# Elmore discharge delay of a NAND read-only memory string

## Result

A string of $n\ge 2$ conducting transistors joins a bit line to ground. Each transistor is represented by a constant resistance $r$, each of the $n-1$ internal nodes has a constant capacitance $c$ to ground, and the bit line has a constant capacitance $C_b$ to ground. All nodes start at the voltage $V_0$, and for $t>0$ no current other than the string current reaches the bit line. The Elmore discharge time of the bit line is

$$
\boxed{T_n=n\,r\,C_b+\frac{n(n-1)}{2}\,r\,c}
$$

The first term is the bit-line charge passing through all $n$ resistances. The second is the charge of the internal nodes, each of which passes through the resistances between its node and ground.

### Conventions

Nodes are numbered from the grounded end. Node $0$ is ground, nodes $1,\dots,n-1$ are internal, and node $n$ is the bit line. Transistor $k$ joins nodes $k-1$ and $k$. The node capacitances are

$$
C_k=c\quad(1\le k\le n-1),\qquad C_n=C_b,
$$

with $r,c,C_b>0$. Any drain capacitance of transistor $n$ is counted in $C_b$. The current $I_k$ is positive when it flows from node $k$ to node $k-1$, towards ground.

The Elmore time is defined as the normalised area under the bit-line voltage:

$$
T_n=\frac{1}{V_0}\int_0^\infty v_n(t)\,dt .
$$

When $t\,v_n(t)\to0$ at late times, integration by parts gives the equivalent form

$$
T_n=\int_0^\infty t\left(-\frac{1}{V_0}\frac{dv_n}{dt}\right)dt,
$$

which is the first moment of the normalised rate of fall.

The initial condition corresponds to this sequence in the model: transistor 1 is off while transistors $2,\dots,n$ conduct and the bit line is held at $V_0$ until every node has reached $V_0$. At $t=0$ the bit line is released and transistor 1 is turned on. Transistor 1 is one of the $n$ transistors counted.

### A long string on a short bit line

Consider a model string with $n=32$, an assumed resistance $r=10000$ Ω per transistor, an assumed internal-node capacitance $c=0.2$ fF, and an assumed bit-line capacitance $C_b=2$ fF. The result gives:

| Quantity | Expression | Value in ns |
|---|---|---:|
| Bit-line term | $nrC_b$ | 0.640 |
| Internal-node term | $n(n-1)rc/2$ | 0.992 |
| Elmore time | $T_n$ | 1.632 |

The two terms are equal when $C_b=(n-1)c/2$, which is 3.10 fF here. In this entry a bit line is called short when $C_b$ lies below that value. The model bit line is short in this sense, so the internal nodes supply the larger part of the Elmore time.

Adding one transistor, together with one more internal node, changes the time by

$$
T_{n+1}-T_n=r(C_b+nc).
$$

For the model string this increment is 0.0840 ns. The increment grows with $n$ because the added resistance at the grounded end carries the charge of all nodes above it.

Placing the entire internal capacitance at the bit line would give $nr[C_b+(n-1)c]$, or 2.624 ns for the same parameters. This exceeds $T_n$ by $n(n-1)rc/2$: the lumped estimate sends every internal charge through all $n$ resistances, whereas the charge of node $k$ passes through $k$ of them.

The number of transistors $n$ is varied in the plot, with $r=10000$ Ω, $c=0.2$ fF and $C_b=2$ fF held fixed; the curves join the values at whole $n$. The bit-line term rises linearly and the internal-node term quadratically, so that the latter is the larger beyond $n=21$. The lumped estimate lies above $T_n$ throughout, by a margin that widens as the string grows.

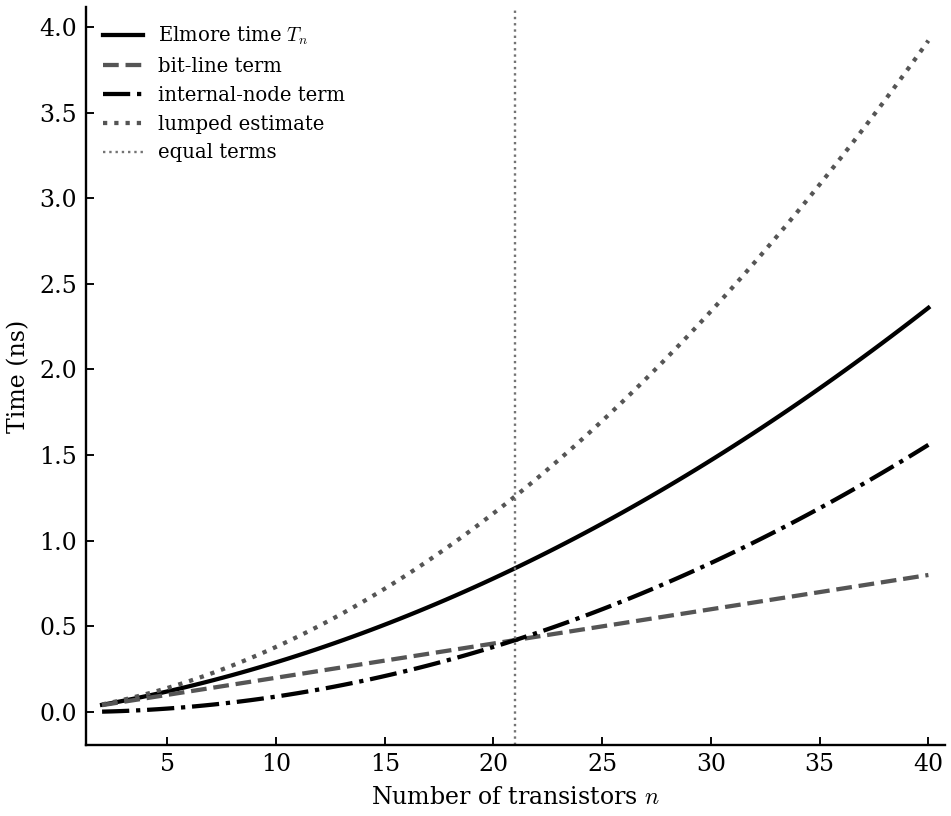

## First derivation: charge through each transistor

This derivation stays in the time domain. It finds the total charge carried by each transistor and adds the corresponding voltage drops.

### Node equations

Ohm's law for transistor $k$ is

$$
I_k=\frac{v_k-v_{k-1}}{r},\qquad v_0=0.
$$

Charge conservation gives

$$
c\frac{dv_k}{dt}=I_{k+1}-I_k\quad(1\le k\le n-1),
\qquad
C_b\frac{dv_n}{dt}=-I_n.
$$

### Convergence of the area

Before integrating to infinite time, it must be shown that the voltages decay fast enough. Let

$$
E=\frac12\sum_{k=1}^{n}C_kv_k^2,\qquad d_k=v_k-v_{k-1},\qquad S=\sum_{k=1}^{n}d_k^2 .
$$

Multiplying each node equation by its voltage and adding gives

$$
\frac{dE}{dt}=-\frac{S}{r}.
$$

Since $v_k=d_1+\cdots+d_k$, the Cauchy–Schwarz inequality gives $v_k^2\le kS$. Hence

$$
2E\le S\sum_{k=1}^{n}kC_k .
$$

With $\Theta=r\sum_k kC_k$, the energy equation becomes

$$
\frac{dE}{dt}\le-\frac{2E}{\Theta},
\qquad
E(t)\le E(0)e^{-2t/\Theta}.
$$

Every node voltage is therefore bounded by a constant times $e^{-t/\Theta}$. The area integral converges, $t\,v_n(t)\to0$, and all stored charge eventually leaves.

### Charge balance

Add the node equations from node $k$ up to the bit line. The intermediate currents cancel in pairs, leaving

$$
I_k=-\frac{d}{dt}\sum_{j=k}^{n}C_jv_j .
$$

Integrate from $t=0$ to infinity. All voltages begin at $V_0$ and end at zero, so the charge through transistor $k$ is

$$
Q_k=\int_0^\infty I_k\,dt
=V_0\sum_{j=k}^{n}C_j
=V_0\left[C_b+(n-k)c\right].
$$

There are $n-k$ internal nodes in this sum, namely $k,\dots,n-1$. For $k=n$ there are none, and $Q_n=V_0C_b$. For $k=1$ the transistor carries the whole stored charge, $Q_1=V_0[C_b+(n-1)c]$.

### Area under the bit-line voltage

The bit-line voltage is the sum of the drops along the string:

$$
v_n=\sum_{k=1}^{n}(v_k-v_{k-1})=r\sum_{k=1}^{n}I_k .
$$

Because $r$ is constant in time, it can be taken outside the time integral:

$$
\int_0^\infty v_n\,dt
=r\sum_{k=1}^{n}Q_k
=rV_0\left[nC_b+c\sum_{k=1}^{n}(n-k)\right].
$$

The remaining sum is $(n-1)+(n-2)+\cdots+1+0=n(n-1)/2$. Division by $V_0$ gives

$$
T_n=nrC_b+\frac{n(n-1)}2rc. \qquad\blacksquare
$$

## Second derivation: sum of relaxation times

This derivation uses the Laplace transform and the eigenvalues of the network. It does not use the charges $Q_k$. The Elmore time appears as the sum of all relaxation times, and a matrix trace evaluates that sum without finding them individually.

### Matrix equation

Collect the node voltages in the column $v=(v_1,\dots,v_n)^{\mathsf T}$ and let $C=\operatorname{diag}(C_1,\dots,C_n)$. The network obeys

$$
C\frac{dv}{dt}=-Gv,
\qquad
G=\frac1r
\begin{pmatrix}
2&-1&&\\
-1&\ddots&\ddots&\\
&\ddots&2&-1\\
&&-1&1
\end{pmatrix}.
$$

The last diagonal entry is $1/r$ because one transistor meets the bit line. Each internal node meets two transistors and has the diagonal entry $2/r$.

Let $B$ be the matrix that turns node voltages into drops, $(Bv)_k=v_k-v_{k-1}$. It is lower triangular with unit diagonal, and

$$
G=\frac1r B^{\mathsf T}B,\qquad \det G=r^{-n}.
$$

The inverse $L=B^{-1}$ adds the drops back together. Its entries are $L_{kj}=1$ for $j\le k$ and zero otherwise. Therefore

$$
G^{-1}=r\,LL^{\mathsf T},\qquad (G^{-1})_{jk}=r\min(j,k).
$$

In particular, $(G^{-1})_{kk}=kr$, the resistance from node $k$ to ground.

### Transform of the bit-line voltage

Define the voltage lost by each node as $w_k=V_0-v_k$. All $w_k$ vanish at $t=0$ because all nodes start at $V_0$. The rows of $G$ sum to zero except for the first, whose sum is $1/r$. With $e_1$ the first unit column,

$$
C\frac{dw}{dt}=-Gw+\frac{V_0}{r}e_1 .
$$

For $s>0$, write $\hat w(s)=\int_0^\infty e^{-st}w(t)\,dt$. Then

$$
(G+sC)\hat w=\frac{V_0}{rs}e_1,
\qquad
\hat w_n=\frac{V_0}{rs}\left[(G+sC)^{-1}\right]_{n1}.
$$

The required inverse entry is the cofactor of the element in row 1 and column $n$, divided by $\det(G+sC)$. Deleting that row and column leaves an upper triangular matrix with $n-1$ diagonal entries equal to $-1/r$. The cofactor is

$$
(-1)^{n+1}\left(-\frac1r\right)^{n-1}=r^{-(n-1)} .
$$

Using $\det G=r^{-n}$,

$$
\hat w_n=\frac{V_0}{s}\,\frac{r^{-n}}{\det(G+sC)}
=\frac{V_0}{s}\,\frac{1}{\det(\mathbf 1+sG^{-1}C)} .
$$

### Relaxation times

The matrix $G^{-1}C$ is similar to $C^{1/2}G^{-1}C^{1/2}$, which is symmetric and positive definite. Its eigenvalues $\tau_1,\dots,\tau_n$ are therefore real and positive. They are the time constants of the modes $e^{-t/\tau_j}$, since $Gx=Cx/\tau_j$ for the corresponding eigenvectors $x$. The determinant factors as

$$
\det(\mathbf 1+sG^{-1}C)=\prod_{j=1}^{n}(1+s\tau_j).
$$

Since $v_n=V_0-w_n$, its transform is

$$
\hat v_n(s)=\frac{V_0}{s}\left[1-\prod_{j=1}^{n}\frac1{1+s\tau_j}\right].
$$

The voltage $v_n$ is a finite sum of decaying modes, so its area is the limit of $\hat v_n(s)$ as $s\to0^+$. To first order in $s$, the product is $1-s\sum_j\tau_j$. Consequently,

$$
T_n=\sum_{j=1}^{n}\tau_j=\operatorname{tr}(G^{-1}C).
$$

### Evaluation of the trace

Since $C$ is diagonal, the trace needs the diagonal entries of $G^{-1}$:

$$
T_n=\sum_{k=1}^{n}(G^{-1})_{kk}C_k
=rc\sum_{k=1}^{n-1}k+nrC_b
=\frac{n(n-1)}2rc+nrC_b. \qquad\blacksquare
$$

For the model string, the largest relaxation time is 1.37 ns. It is smaller than $T_n$, as it must be when all $n$ relaxation times are positive and sum to $T_n$.

### A bound on the sensing time

The factor $1/(1+s\tau_j)$ is the transform of the positive function $e^{-t/\tau_j}/\tau_j$. The product of these factors is the transform of their convolution $h(t)$, which is nonnegative. The expression for $\hat w_n$ then gives $dw_n/dt=V_0h$, so $v_n$ never rises.

Let $t_f$ be the time at which the bit line reaches $fV_0$, with $0<f<1$. Up to that time $v_n\ge fV_0$, and hence

$$
fV_0t_f\le\int_0^{t_f}v_n\,dt\le V_0T_n,
\qquad
t_f\le\frac{T_n}{f}.
$$

For a sensing threshold at $V_0/2$, the model string has reached the threshold no later than 3.26 ns after discharge begins.

## Direct check with two transistors

For $n=2$, the two relaxation times satisfy

$$
\tau_1+\tau_2=r(c+2C_b),\qquad \tau_1\tau_2=r^2cC_b .
$$

They are distinct because $(\tau_1-\tau_2)^2=r^2(c^2+4C_b^2)>0$. Initially both nodes are at $V_0$, so transistor 2 carries no current and $dv_2/dt=0$. The solution with these initial values is

$$
\frac{v_2(t)}{V_0}=
\frac{\tau_1e^{-t/\tau_1}-\tau_2e^{-t/\tau_2}}{\tau_1-\tau_2}.
$$

Its area is

$$
\int_0^\infty\frac{v_2}{V_0}\,dt
=\frac{\tau_1^2-\tau_2^2}{\tau_1-\tau_2}
=\tau_1+\tau_2
=2rC_b+rc,
$$

in agreement with the general result at $n=2$.

## What each route assumes

**Both routes** use constant resistances, constant capacitances to ground, a grounded lower end, and a bit line without a supply current after $t=0$. They also use a single unbranched string. The stated closed form further uses equal resistances and equal internal capacitances.

**The charge route** uses charge conservation and the constancy of $r$ during the discharge. The constancy of $r$ is needed when $\int rI_k\,dt$ is replaced by $rQ_k$. Equal initial voltages enter when $Q_k$ is evaluated. If the initial voltages are $v_k(0)$ instead, the same steps give

$$
\int_0^\infty v_n\,dt=r\sum_{k=1}^{n}kC_kv_k(0).
$$

Thus, if the bit line begins at $V_0$ and all internal nodes begin at zero, the normalised area is $nrC_b$. The second term of $T_n$ is the contribution of the initially charged internal nodes.

**The relaxation-time route** uses a linear network with time-independent matrices, so that the Laplace transform yields an algebraic equation. Positive capacitances and resistances ensure real, positive relaxation times. The chain structure makes the cofactor independent of $s$, which leaves the product of the factors $1+s\tau_j$ as the whole $s$-dependence of the transfer function. Equal initial voltages are used at the start, where they make every $w_k(0)$ zero. With unequal initial voltages, the sum of the relaxation times is unchanged, but the area under $v_n$ is given by the weighted sum above and need not equal it.